# Capture of neutral particles by a line-charged fibre: comments on $E\to\pi v_a/U$

**The statement.** A fibre of radius $a$ with net charge $\lambda$ per length lies across a creeping gas flow of speed $U$. Neutral dielectric spheres of radius $r_p$ and relative permittivity $\varepsilon_r$ drift towards it. If they are small enough that $1+r_p/a<\rho_s$ throughout the limit, their single-fibre efficiency obeys

$$E\to\pi\frac{v_a}{U}\quad\text{as }\frac{v_a}{U}\to0,\qquad v_a=\frac{C\beta\lambda^2r_p^2}{6\pi^2\varepsilon_0\mu a^3},\qquad \beta=\frac{\varepsilon_r-1}{\varepsilon_r+2}.$$

Here $\mu$ is the gas viscosity and $C$ the slip correction, which divides the Stokes drag. Behind the fibre, drift and gas flow balance at the distance $a\rho_s$ from its axis (Comment 5).

**Premises.**

- The fibre is long and straight, and its charge is uniform around and along it.
- The gas has the permittivity $\varepsilon_0$.
- Each particle is an induced point dipole, with $\varepsilon_r>1$ and $r_p\ll a$.
- Particle inertia, diffusion, gravity, image forces and the change of drag near the fibre are left out.
- A particle that touches the fibre stays there.

**Conventions.** $E$ is the width of the upstream gas strip whose particles are captured, divided by the fibre diameter $2a$. Field strength is written $\mathcal E$. The polar angle $\varphi$ starts at the upstream axis, so $\varphi=\pi$ is the rear. By symmetry the half $0\le\varphi\le\pi$ suffices. Further, $\rho=r/a$ and $N=v_a/U$.

## Comment 1, on "$\beta$": where the factor one half goes

**Problem.** Find the force on the sphere at distance $r$ from the fibre axis. Show that the dipole force and the energy of the induced dipole agree.

**Solution.** In a locally uniform field $\mathcal E$, let the field inside the sphere be $s\mathcal E$ and write the dipole moment as $p=4\pi\varepsilon_0r_p^3q\,\mathcal E$. At the surface of the sphere, continuity of the tangential field and of the normal displacement give

$$s=1-q,\qquad \varepsilon_r s=1+2q .$$

Eliminating $s$ gives $q=(\varepsilon_r-1)/(\varepsilon_r+2)=\beta$.

By Gauss's law the fibre's field is radial, with $\mathcal E=\lambda/(2\pi\varepsilon_0r)$. The force on a dipole is $(\mathbf p\cdot\nabla)\boldsymbol{\mathcal E}$, whose radial component is here

$$F_r=p\,\frac{d\mathcal E}{dr}=4\pi\varepsilon_0r_p^3\beta\,\mathcal E\,\frac{d\mathcal E}{dr}=-\frac{\beta r_p^3\lambda^2}{\pi\varepsilon_0r^3}.$$

The energy of an induced dipole is $W=-\tfrac12p\mathcal E=-2\pi\varepsilon_0r_p^3\beta\mathcal E^2$. In $-dW/dr$ the derivative of the square doubles the expression, which cancels the one half, and the same $F_r$ results. The sign of $\lambda$ drops out, and the force points inwards because $\beta>0$.

## Comment 2, on "$v_a$": a speed at the surface

**Problem.** Turn the force into a drift speed, and express $v_a$ through the surface field $\mathcal E_a=\lambda/(2\pi\varepsilon_0a)$.

**Solution.** Without inertia the force balances the drag $6\pi\mu r_pw/C$, where $w$ is the inward speed relative to the gas:

$$w(r)=\frac{C|F_r|}{6\pi\mu r_p}=\frac{C\beta\lambda^2r_p^2}{6\pi^2\varepsilon_0\mu r^3}=v_a\left(\frac ar\right)^3 .$$

Thus $v_a$ is the drift speed extrapolated to $r=a$. With $\lambda=2\pi\varepsilon_0a\mathcal E_a$ it becomes

$$v_a=\frac{2\varepsilon_0C\beta r_p^2\mathcal E_a^2}{3\mu a}.$$

At a fixed surface field $v_a$ varies as $1/a$; at a fixed line charge it varies as $1/a^3$.

## Comment 3, on "creeping flow": which flow, and which $U$

**Problem.** Place the fibre in a cylindrical cell of radius $ab$, with $b=\alpha^{-1/2}$ and $\alpha<1$ the fibre volume fraction. The gas does not slip at the fibre. At the cell edge its radial velocity is that of a uniform stream $U$, and its vorticity is zero (Kuwabara's conditions). Find the stream function, its form near the fibre and the sign of the tangential velocity.

**Solution.** Write $\psi=Ua\,f(\rho)\sin\varphi$, with velocities

$$u_r=-\frac1r\frac{\partial\psi}{\partial\varphi}=-\frac{Uf}{\rho}\cos\varphi,\qquad u_\varphi=\frac{\partial\psi}{\partial r}=Uf'\sin\varphi .$$

In Stokes flow $f$ is a combination of $\rho\ln\rho$, $\rho$, $1/\rho$ and $\rho^3$. The four conditions are $f(1)=f'(1)=0$, $f(b)=b$, and $f''+f'/\rho-f/\rho^2=0$ at $\rho=b$. They fix

$$f=\frac1K\left[\rho\ln\rho-\frac{1-\alpha}{2}\rho+\frac{2-\alpha}{4\rho}-\frac{\alpha\rho^3}{4}\right],\qquad K=-\tfrac12\ln\alpha-\tfrac34+\alpha-\tfrac{\alpha^2}{4}.$$

$K$ vanishes at $\alpha=1$, and $dK/d\alpha=-(1-\alpha)^2/(2\alpha)<0$ below it, so $K>0$. Near the fibre

$$f\simeq k(\rho-1)^2,\qquad k=\tfrac12f''(1)=\frac{1-\alpha}{K}.$$

For the sign of $f'$, use $K\rho^3f''=\rho^2+1-\tfrac12\alpha-\tfrac32\alpha\rho^4$. This is positive at $\rho=1$ and changes sign at most once beyond. Hence $f'$ rises from zero and may then fall, down to its edge value

$$f'(b)=\frac{-\tfrac12\ln\alpha-\tfrac14+\tfrac14\alpha^2}{K}.$$

The numerator vanishes at $\alpha=1$ and has the negative derivative $\tfrac12(\alpha-1/\alpha)$ for $\alpha<1$, so it is positive. Therefore $f'>0$ for $1<\rho\le b$: gas off the axis moves towards the rear everywhere in the cell, and $f$ increases with $\rho$.

## Comment 4, on the bookkeeping: particles cross streamlines at a known rate

**Problem.** Find how $\psi$ changes along a particle trajectory. Explain why multiplying the upstream concentration by $2\pi a v_a$ is not yet a proof.

**Solution.** A particle moves with $\dot r=u_r-w$ and $r\dot\varphi=u_\varphi$. The gas velocity leaves $\psi$ unchanged, so the drift alone contributes:

$$\frac{d\psi}{dt}=-w\frac{\partial\psi}{\partial r}=-w\,u_\varphi .$$

Division by $\dot\varphi=u_\varphi/r$ removes the flow:

$$\frac{d\psi}{d\varphi}=-rw=-\frac{v_aa}{\rho^2}.$$

The short argument assumes that the concentration at the fibre equals the upstream one. But the drift has the divergence

$$\frac1r\frac{d}{dr}(-rw)=\frac{2v_aa^3}{r^4}>0,$$

so the particle cloud thins out along its path. Equivalently, the factor $1/\rho^2$ makes the crossing rate depend on where the particle travels. The value $\pi$ needs a statement about that path.

## Comment 5, on the rear of the fibre: the last captured particle

**Problem.** For $0<N<2b/\pi$, find the trajectory that separates captured from escaping particles. Show when the finite size of the particles leaves it unchanged.

**Solution.** Since $f'>0$, a particle can rest on the axis alone. On the upstream axis gas and drift both point inwards. On the rear axis they oppose each other and balance at

$$\rho_s^2f(\rho_s)=N .$$

The left side increases from 0 to $b^3>N$, so there is one root. Radial displacements from this point grow and angular ones decay: it is a saddle, and one trajectory from the half $0<\varphi<\pi$ ends in it.

On that trajectory $\psi$ ends at zero. Integrating the rate from Comment 4 gives

$$f(\rho)\sin\varphi=N\int_\varphi^{\pi}\frac{d\varphi'}{\rho^2}\le N(\pi-\varphi).$$

Follow it backwards. It cannot reach the upstream axis inside the cell, because the left side would vanish while the integral stays positive. At $\varphi=\pi/2$ the bound gives $f\le\pi N/2<b$, so it is still inside the cell there. It therefore leaves through the upstream half of the edge, at an angle $\varphi_0<\pi/2$. Particles that enter between the axis and $\varphi_0$ are enclosed by this trajectory and end on the fibre; those beyond it leave the cell.

Along this trajectory $\rho$ falls steadily to $\rho_s$. Suppose that $\dot\rho\ge0$ at some point. Then $\varphi>\pi/2$ and $\rho^2f|\cos\varphi|\ge N$. From there on $|\cos\varphi|$ grows, so $\rho$ keeps rising, and the path would end with $\rho^2f>N$, which contradicts its end at $\rho_s$.

A particle touches the fibre when its centre is at $\rho=1+r_p/a$. If

$$1+\frac{r_p}{a}<\rho_s,$$

the separating trajectory stays outside this circle, and every enclosed particle crosses it. The set of captured particles, and with it $E$, is then the same as for points.

## Comment 6, on "$\pi$": the proof of the limit

**Problem.** Derive $E\to\pi N$ at fixed $\alpha$, for particles that meet the size condition of Comment 5 throughout the limit.

**Solution.** The captured gas strip has half-width $\psi_0/U$, where $\psi_0$ is the value of $\psi$ at the point of entry. Hence $E=\psi_0/(Ua)$, and

$$E=N\int_{\varphi_0}^{\pi}\frac{d\varphi}{\rho^2}.$$

Since $\rho>\rho_s>1$ before the end point, this gives a bound at finite $N$:

$$E<\frac{\pi N}{\rho_s^2}<\pi N .$$

Now let $N\to0$. At the edge $b\sin\varphi_0=E<\pi N$, so $\varphi_0\to0$. At each fixed angle $0<\varphi<\pi$, Comment 5 gives $f(\rho)\le N(\pi-\varphi)/\sin\varphi\to0$. As $f$ increases from $f(1)=0$, this forces $\rho\to1$. The integrand does not exceed unity and tends to it, so by bounded convergence the integral tends to $\pi$:

$$\boxed{E\to\pi\,\frac{v_a}{U}}$$

The last captured particle sweeps almost all of its angle close to the surface, where the drift speed is $v_a$. The flow parameter $K$ has dropped out.

## Comment 7, on "much less than": the first correction

**Problem.** Find the leading deviation from $\pi N$ under the conditions of Comment 6.

**Solution.** At fixed $\varphi$ the integral in Comment 5 tends to $\pi-\varphi$. With $f\simeq k(\rho-1)^2$ the separating trajectory becomes

$$\rho-1\simeq\sqrt{\frac{N}{k}\,\frac{\pi-\varphi}{\sin\varphi}} .$$

To this order $1-\rho^{-2}\simeq2(\rho-1)$. The ratio $f/(\rho-1)^2$ has a positive minimum $m$ on $1\le\rho\le b$, so $(\rho-1)/\sqrt N$ stays below the integrable function $\sqrt{(\pi-\varphi)/(m\sin\varphi)}$. The limit may therefore be taken under the integral. The missing interval $0<\varphi<\varphi_0$ is of order $N$ and does not contribute at order $\sqrt N$. Hence

$$E=\pi N\left[1-\frac2\pi S\sqrt{\frac{NK}{1-\alpha}}+o(\sqrt N)\right],\qquad S=\int_0^\pi\sqrt{\frac{\pi-\varphi}{\sin\varphi}}\,d\varphi .$$

Numerically $S=$ 5.893, so the factor $(2/\pi)S$ is 3.75. The relative deviation falls as the square root of $v_a/U$, and the flow parameter $K$ enters here.

## Comment 8, on use: alumina dust in dry nitrogen

**Problem.** A model filter of polymer fibres with radius 10 µm and fibre volume fraction 0.05 receives dry nitrogen at $U=$ 0.2 m/s. The gas carries neutral alumina spheres of radius 150 nm. Assumed model parameters are $\varepsilon_r=$ 9 for the dust, $\mu=$ 1.8 × 10⁻⁵ Pa s, $C=$ 1.6, and a line charge of 4 × 10⁻¹⁰ C/m. Find $E$ and test the conditions.

**Solution.** The permittivity gives $\beta=$ 0.727, and the surface field is 719 kV/m. The drift speed and its ratio to $U$ are

- $v_a=$ 0.444 mm/s,
- $N=v_a/U=$ 0.00222.

The weak-field limit is then $E=\pi N=$ 0.00697.

*Finite size.* The flow parameter is $K=$ 0.797, and the root of $\rho_s^2f(\rho_s)=N$ is $\rho_s=$ 1.042. The separating trajectory thus stays at least 420 nm from the surface. This exceeds the particle radius, so the condition of Comment 5 holds and $E$ needs no correction for finite size.

*Weak field.* The correction term of Comment 7 is 0.16, less than one fifth. Including it lowers the estimate to $E=$ 0.00584. The bound of Comment 6 at this $N$ is $E<$ 0.00642, which the corrected estimate satisfies and the bare limit exceeds.

The efficiency relative to its weak-field limit, $E/(\pi N)$, is plotted against $N=v_a/U$ at the fixed fibre volume fraction $\alpha=$ 0.05, for particles that meet the size condition of Comment 5. The estimate with the first correction lies below the upper bound throughout the plotted range, and both rise towards unity as $N$ falls. The vertical line marks the alumina dust.

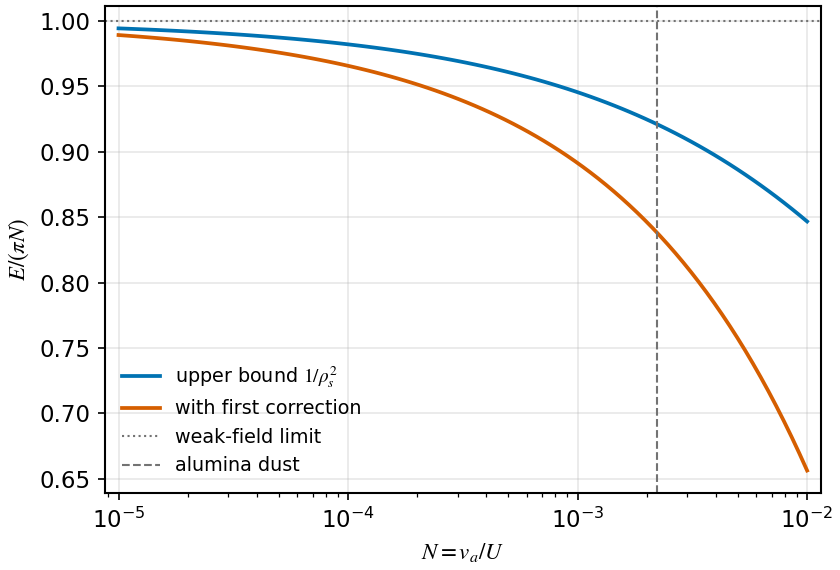

*Geometry.* In the weak-field limit the cleaned gas strip has the upstream width 139 nm, less than one particle diameter. The same strip passes the fibre in the slow gas next to the surface, where it spreads until its outer edge lies more than a particle radius away.

These numbers belong to the model with its assumed parameters. For this model, by the bound of Comment 6, polarisation capture removes the particles from less than 1 % of the gas that approaches within the projected width of a fibre.